# At what temperature does HF start to build up on cold silicon dioxide?

I am modelling the surface of a silicon dioxide film in a low-temperature dielectric etch. The surface is flat, starts bare, and receives HF from a gas at 300 K. The HF partial pressure is 0.5 Pa, and the molecular mass is 20.0 amu.

My model uses these assumed parameters, which are not measured values for HF on oxide:

| Parameter | Assumed value |
|---|---|
| binding energy $E$ | 0.30 eV |
| attempt frequency $\nu$ | 10¹³ s$^{-1}$ |
| site density per layer $N$ | 10¹⁵ cm$^{-2}$ |
| sticking probability $s$ | 0.5 |

1. Below which surface temperature $T_c$ does a condensed film accumulate?
2. How far does $T_c$ move if the HF partial pressure rises to 5 Pa at the same gas temperature?
3. What does the surface do 5 K below and 5 K above the first $T_c$?

---

## Answer

**Premises.** Let $n$ be the number of adsorbed molecules per unit area and $G$ the incident flux.

- $s$, $\nu$ and $E$ are the same on oxide and on condensed HF, and do not depend on temperature.
- A layer fills completely before the next one starts, and molecules leave from exposed positions alone.
- Thermal desorption is the sole loss: the model has no surface reaction and no ion-induced removal.

### The onset condition

Each exposed molecule desorbs at the rate $k_d=\nu e^{-E/(k_BT)}$. While the first layer is filling, all $n$ molecules are exposed:

$$\frac{dn}{dt}=sG-k_d n,\qquad n(t)=\frac{sG}{k_d}\left(1-e^{-k_dt}\right),\qquad n\le N .$$

The coverage rises towards $sG/k_d$. If $sG/k_d\le N$, the first layer is never completed in finite time. If $sG/k_d>N$, it fills, and from then on $N$ molecules per unit area are exposed, however thick the film is:

$$\frac{dn}{dt}=sG-\nu N e^{-E/(k_BT)}>0 .$$

This rate is constant, so the film keeps growing. The boundary is where the two terms are equal:

$$\boxed{T_c=\frac{E}{k_B\ln\!\left(\dfrac{\nu N}{sG}\right)}}\qquad (sG<\nu N)$$

Accumulation requires $T<T_c$.

### 1. Flux and onset temperature

For a Maxwellian gas of number density $p/(k_BT_g)$, the flux onto the surface is

$$G=\frac{p}{k_BT_g}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT_g}}\;e^{-mv^2/(2k_BT_g)}\,dv=\frac{p}{\sqrt{2\pi mk_BT_g}} .$$

With the data above:

- $G=$ 1.70 × 10²² m$^{-2}$ s$^{-1}$
- $sG=$ 8.50 × 10²¹ m$^{-2}$ s$^{-1}$
- $\nu N=$ 1.00 × 10³² m$^{-2}$ s$^{-1}$
- $\ln[\nu N/(sG)]=$ 23.19
- $E/k_B=$ 3481 K

Dividing the last value by the logarithm gives

**$T_c=$ 150.1 K.**

### 2. Effect of the higher pressure

Inverting the boxed formula gives

$$\frac{1}{T_c}=\frac{k_B}{E}\left[\ln\frac{\nu N}{s}-\ln G\right],$$

where the logarithms are of numerical values in one common set of units. Thus $1/T_c$ falls linearly with $\ln G$, with slope $-k_B/E$. Since $d(1/T_c)=-dT_c/T_c^2$,

$$\frac{dT_c}{d\ln G}=\frac{k_BT_c^2}{E}.$$

At the first operating point this slope is 6.47 K per unit of $\ln G$. At fixed gas temperature $G\propto p$, so $\ln G$ increases by $\ln(p_2/p_1)=$ 2.303. The tangent therefore predicts a shift of 14.9 K.

The full formula gives $T_c=$ 166.7 K at the higher pressure, so

**$\Delta T_c=$ 16.6 K, upwards.**

The full shift is larger than the tangent estimate because the slope grows as $T_c^2$ along the way.

Desorption from a full layer, $\nu N e^{-E/(k_BT)}$, is compared here with the supply $sG$ at 0.5 Pa and 5 Pa, with the gas at 300 K and $E$, $\nu$, $N$ and $s$ as assumed above. Each crossing marks an onset temperature: to its left the supply exceeds desorption and the film grows. Raising the pressure lifts the supply line and moves the crossing from 150.1 K to 166.7 K.

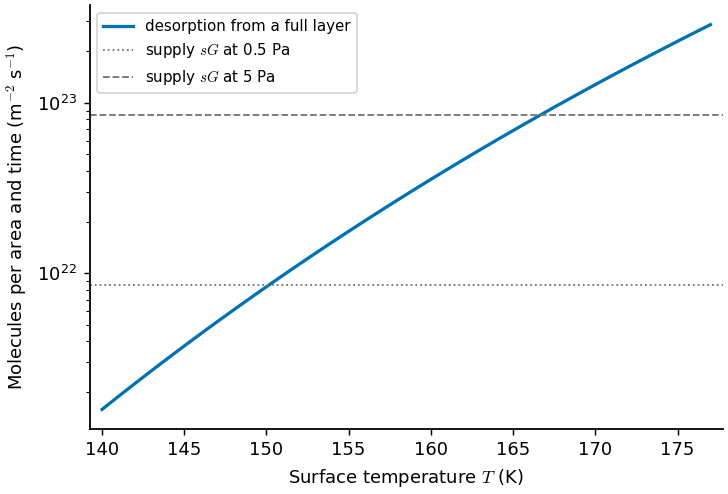

### 3. Just below and just above onset

Return to 0.5 Pa. By the definition of $T_c$, $\nu N=sG\,e^{E/(k_BT_c)}$. Once the first layer is full, the growth rate in layers per unit time is

$$\frac{1}{N}\frac{dn}{dt}=\frac{sG}{N}\left\{1-\exp\!\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_c}\right)\right]\right\}.$$

At $T=$ 145.1 K, which is 5 K below onset, this is **468 layers per second**.

Above onset, the steady state of the first-layer equation gives the fractional coverage

$$\frac{n}{N}=\frac{sG}{\nu N}e^{E/(k_BT)}=\exp\!\left[-\frac{E}{k_B}\left(\frac1{T_c}-\frac1T\right)\right].$$

At $T=$ 155.1 K, which is 5 K above onset, this is **0.474**. The surface keeps a partial layer of HF, but no film accumulates. A thick film already present at this temperature would shrink, because $\nu N e^{-E/(k_BT)}>sG$, until it reached the same partial layer.